## Growth or etch rate from the period of a laser reflectance trace

A laser beam falls on a transparent film whose thickness changes at a constant rate. The reflected intensity oscillates in time, and the period of the oscillation gives the rate once the film index and the angle of incidence are known.

### Premises and conventions

1. The light is a monochromatic plane wave of vacuum wavelength $\lambda$, polarised either s or p. It arrives from an ambient of index 1 at the external angle $\theta$ to the surface normal, with $0\le\theta<90^\circ$.
2. The film is uniform, isotropic, non-magnetic and transparent. Its index $n$ is real and constant in time, with $n>\sin\theta$. Its faces are flat and parallel.
3. The substrate is a half-space, isotropic and non-magnetic, with a constant index $N_2$ that may be complex.
4. The thickness is $d(t)=d_0+sGt$ with constant $G>0$, where $s=+1$ for growth and $s=-1$ for etching. The trace is considered while $d>0$.
5. At each instant the reflectance equals that of a stationary film of thickness $d(t)$.

Fields vary in time as $e^{-i\omega t}$, and $z$ points from the ambient into the film. Indices 0, 1 and 2 denote ambient, film and substrate, so $N_0=1$ and $N_1=n$.

### Step 1: the normal wavevector in the film

The boundary conditions hold at every point of each flat interface, so all waves share the same wavevector component along the surface, $k_x=(2\pi/\lambda)\sin\theta$. In medium $j$ the wave equation requires $k_x^2+k_{z,j}^2=(2\pi N_j/\lambda)^2$. Hence

$$
k_{z,j}=\frac{2\pi}{\lambda}\,q_j,\qquad q_j=\sqrt{N_j^2-\sin^2\theta}.
$$

For the ambient $q_0=\cos\theta$. For the film

$$
q_1=\sqrt{n^2-\sin^2\theta},
$$

which is real and positive by premise 2. In the substrate the root is the one whose wave travels or decays towards $+z$.

### Step 2: reflection at one interface

Let $E$ be the tangential electric field and $H$ the tangential magnetic field, with the sign of $H$ chosen so that $H=YE$ with positive $Y$ for a wave travelling towards $+z$ in a transparent medium. Maxwell's equations give, in units of $\sqrt{\varepsilon_0/\mu_0}$,

$$
Y_j=q_j\ \ \text{(s)},\qquad Y_j=\frac{N_j^2}{q_j}\ \ \text{(p)}.
$$

A wave travelling towards $-z$ has $H=-YE$, because $k_z$ changes sign. For unit incident amplitude from medium $i$ onto medium $j$, continuity of $E$ and $H$ reads

$$
1+r_{ij}=t_{ij},\qquad Y_i(1-r_{ij})=Y_jt_{ij}.
$$

The solution is

$$
r_{ij}=\frac{Y_i-Y_j}{Y_i+Y_j},\qquad t_{ij}=\frac{2Y_i}{Y_i+Y_j}.
$$

Write $a=r_{01}$. Exchanging the two media gives $r_{10}=-a$, and multiplying the transmission coefficients gives

$$
t_{01}t_{10}=\frac{4Y_0Y_1}{(Y_0+Y_1)^2}=1-a^2 .
$$

Since $Y_0$ and $Y_1$ are real and positive, $a$ is real and $|a|<1$.

At the lower interface write $r_{12}=\rho e^{i\psi}$ with $\rho\ge0$. Because $Y_1$ is real,

$$
1-\rho^2=\frac{4Y_1\,\mathrm{Re}\,Y_2}{|Y_1+Y_2|^2}.
$$

The power flux entering the substrate is proportional to $\mathrm{Re}\,Y_2$. Two further premises are now stated: power enters the substrate, so that $\rho<1$, and both interfaces reflect, so that $a\ne0$ and $\rho>0$.

### Step 3: reflection from the film

One passage down and up through the film multiplies the tangential amplitude by $e^{i\varphi}$, where

$$
\varphi=2k_{z,1}d=\frac{4\pi}{\lambda}\,q_1d .
$$

The phase contains $k_z$ alone because the factor $e^{ik_xx}$ is common to all the waves and cancels when they are compared at the same surface point.

The reflected amplitude is the directly reflected wave plus the waves that leave after $m+1$ round trips, $m=0,1,2,\ldots$:

$$
r=a+t_{01}t_{10}\,r_{12}e^{i\varphi}\sum_{m=0}^{\infty}\left(-a\,r_{12}e^{i\varphi}\right)^m .
$$

The series converges because $|a|\rho<1$. Summing it and inserting $t_{01}t_{10}=1-a^2$ gives

$$
r=a+\frac{(1-a^2)r_{12}e^{i\varphi}}{1+a\,r_{12}e^{i\varphi}}
=\frac{a+r_{12}e^{i\varphi}}{1+a\,r_{12}e^{i\varphi}} .
$$

Incident and reflected waves travel in the same medium at the same angle to the normal, so the reflectance is $\mathcal R=|r|^2$. With $u=\cos(\varphi+\psi)$,

$$
\mathcal R=\frac{a^2+\rho^2+2a\rho u}{1+a^2\rho^2+2a\rho u}.
$$

### Step 4: the smallest period in phase

The expression for $\mathcal R$ repeats when $\varphi$ grows by $2\pi$. To identify $2\pi$ with the period read from a trace, it must also be shown that no shorter period exists. Differentiation with respect to $u$ gives

$$
\frac{d\mathcal R}{du}=\frac{2a\rho(1-a^2)(1-\rho^2)}{(1+a^2\rho^2+2a\rho u)^2}.
$$

The denominator is positive, since $1+a^2\rho^2+2a\rho u\ge(1-|a|\rho)^2>0$. The numerator is a non-zero constant. Thus $\mathcal R$ is a strictly monotonic function of $u$, and equal values of $\mathcal R$ imply equal values of $u$. Any period of $\mathcal R$ in $\varphi$ is therefore a period of $\cos(\varphi+\psi)$, whose smallest positive period is $2\pi$.

Monotonicity also places the extrema of $\mathcal R$ at $u=\pm1$. There is one minimum and one maximum per period, with values

$$
\mathcal R_{\min}=\left(\frac{|a|-\rho}{1-|a|\rho}\right)^2,\qquad
\mathcal R_{\max}=\left(\frac{|a|+\rho}{1+|a|\rho}\right)^2 .
$$

Successive minima are thus separated by a phase change of exactly $2\pi$. The substrate phase $\psi$ shifts all minima together and leaves their separation unchanged.

### Step 5: from phase to rate

Inserting $d(t)$ into $\varphi$ and differentiating gives

$$
\left|\frac{d\varphi}{dt}\right|=\frac{4\pi}{\lambda}\,G\sqrt{n^2-\sin^2\theta}.
$$

This is constant, so the reflectance is periodic in time while the film remains. Its smallest period $P$ satisfies $|d\varphi/dt|\,P=2\pi$. Solving for $G$ yields

$$
\boxed{\,G=\frac{\lambda}{2P\sqrt{n^2-\sin^2\theta}}\,}
$$

The thickness change in one period is

$$
\Lambda=GP=\frac{\lambda}{2\sqrt{n^2-\sin^2\theta}} .
$$

Both polarisations give the same $\Lambda$, because $q_1$ does not depend on polarisation. The sign $s$ has dropped out: the period gives the magnitude of the rate, and the process supplies its direction.

If $M$ full periods lie between two minima at times $t_a$ and $t_b$, then $P=(t_b-t_a)/M$. At fixed $\lambda$ and $\theta$, the logarithmic differential of the result is

$$
\frac{dG}{G}=-\frac{dP}{P}-\frac{n\,dn}{n^2-\sin^2\theta}.
$$

An index set too high therefore gives a rate that is too low.

### Numerical illustration: plasma etching of an oxide film

A model film stands for SiO$_2$ during plasma etching. Its index is assumed to be $n=$ 1.45. The substrate index is assumed to be $N_2=$ 4 $+$ 0.05$\,i$. An s-polarised laser beam of wavelength 632.8 nm arrives at $\theta=$ 30°. In a made-up trace the first minimum lies at 20 s and the fifth at 200 s, and film remains at the later time.

Four periods separate these minima, so

$$
P=\frac{t_b-t_a}{4},
$$

which is 45 s. The film factor $\sqrt{n^2-\sin^2\theta}$ is 1.361, and the thickness removed per period is $\Lambda=$ 232.5 nm. The etch rate follows as

$G=\Lambda/P=$ 5.17 nm/s.

Between the two readings the film loses $4\Lambda=$ 930 nm.

For the assumed indices the reflectance swings between $\mathcal R_{\min}=$ 0.0898 and $\mathcal R_{\max}=$ 0.412. These two values depend on the substrate index, whereas the rate does not. If the assumed film index were raised by 0.01, the differential relation gives a decrease of the inferred rate by 0.78 % to first order.

The film thickness $d$ is varied in the plot of the reflectance $\mathcal R$ for both polarisations, with $\lambda=$ 632.8 nm, $\theta=$ 30°, $n=$ 1.45 and $N_2=$ 4 $+$ 0.05$\,i$ held fixed. The s-polarised curve has the larger swing, but in both curves successive minima are separated by the same thickness, $\Lambda=$ 232.5 nm.

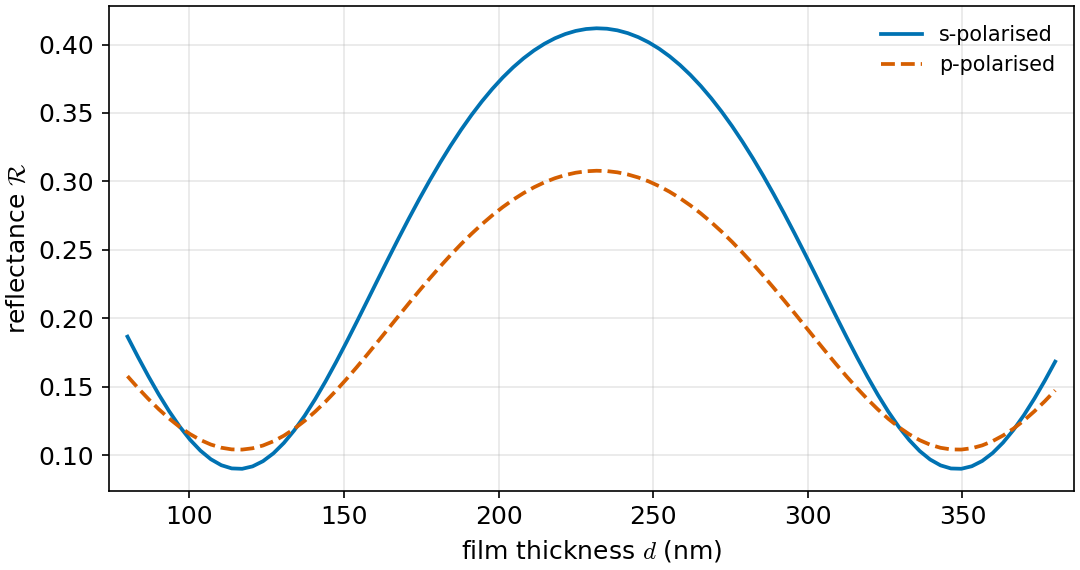

